# Two ways for neighbouring d orbitals to meet

Each olive curve is the radial part $\phi$ of a d orbital, calculated for a model atom with a screened Coulomb potential. The blue curve is its mirror image from an identical neighbour, with the sign marked. The spheres have radius $S=2.5$ bohr, and all curves start at the same height, 1 bohr from a nucleus.

**1. In panel (b), flip the blue curve up so that it becomes $+\phi$. What goes wrong?**

The two curves would still meet at the midplane, but in a sharp V. A finite potential does not allow such a kink, because the slope of a wave function must be continuous.

A mirror image with the same sign therefore fits only if $\phi$ arrives flat, as in (a). With the opposite sign, $\phi$ must arrive at zero, as in (b). These are the bonding and antibonding conditions.

**2. What does $\phi$ look like at an energy between the two, and is that energy forbidden in a crystal?**

The curve reaches the midplane above zero but still sloping down, so neither $+\phi$ nor $-\phi$ continues it smoothly. In a crystal, however, neighbours may differ by phases other than $+1$ and $-1$, and these fill the range between.

The panels thus estimate the bottom and top of a d band. It is only an estimate: one sphere stands in for the whole lattice, whose actual edges would be somewhat different.

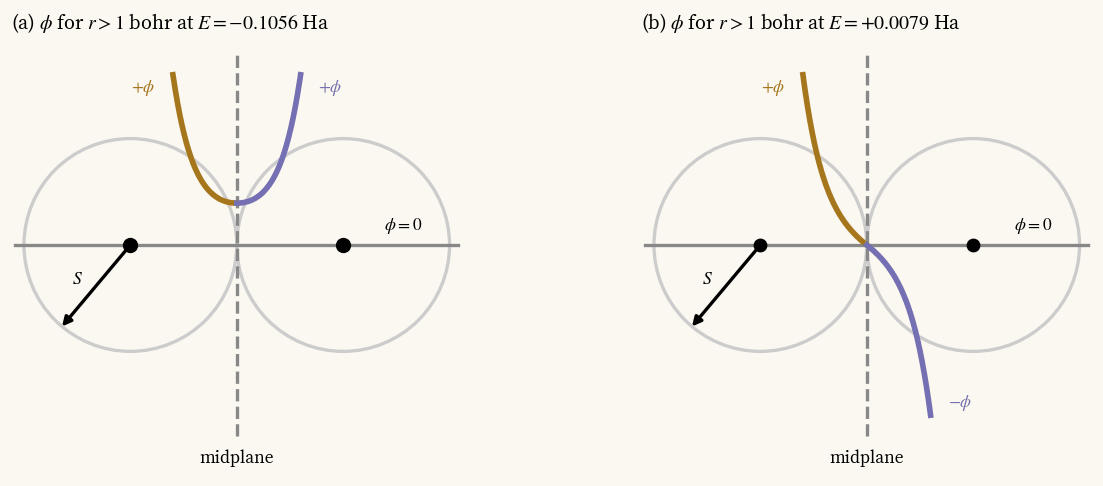

**3. The energy in (b) is positive. Does the electron have enough energy to move freely outwards at the midplane?**

No. Look at the flat point in (a) first. It is the bottom of a valley, whereas an oscillating wave that is positive and flat would be at a crest. A valley is the mark of a classically forbidden region.

The barrier is centrifugal. With $u=r\phi$, the radial equation in atomic units is

$$u''=2\,(V_{\rm eff}-E)\,u,\qquad V_{\rm eff}=\frac{3}{r^2}+v(r).$$

At $r=2.5$ bohr the potential is $v=-0.085$ Ha, so $V_{\rm eff}=0.480-0.085=0.395$ Ha. Both energies lie far below this.

The node in (b) is therefore not part of an oscillation. Under the barrier, a solution mixes a decaying and a growing part. In (a) they add, and the curve levels off; in (b) they have opposite signs and cancel at the midplane.

**4. The curves leave out everything within 1 bohr of the nucleus. Can you find out how much is missing?**

Yes, because the energy gap knows about it. Write the radial equation for both states, multiply each by the other's $u$, subtract, and integrate from the nucleus to $S$. The potential cancels, leaving

$$(E_b-E_a)\int_0^S u_a u_b\,dr=-\tfrac12\,u_a(S)\,u_b'(S).$$

Now measure heights in units of the common starting height.

- **Right side:** in (a) the curve meets the midplane at about 0.25. In (b) it crosses zero with a slope of about $-0.20$ per bohr. Since $u=r\phi$, the right side is $\tfrac12(2.5\times0.25)(2.5\times0.20)\approx0.156$.
- **Whole integral:** the gap is $0.0079+0.1056=0.1135$ Ha, so the integral is $0.156/0.1135\approx1.4$.
- **Visible part:** halfway along the olive curves, at $r=1.75$ bohr, the heights are about 0.35 and 0.23. There $u_au_b\approx1.75^2\times0.35\times0.23\approx0.25$. The product is 1 at the start and 0 at the midplane, so Simpson's rule gives $\tfrac{1.5}{6}(1+4\times0.25+0)=0.50$.

About 0.9 of the 1.4 is missing: roughly two thirds of the overlap integral lies in the undrawn core.

This also shows why the band is narrow. The right side contains only what reaches the sphere's edge, while the integral counts the whole orbital. An orbital that keeps most of its weight near the nucleus has little left at the edge with which to split the two energies.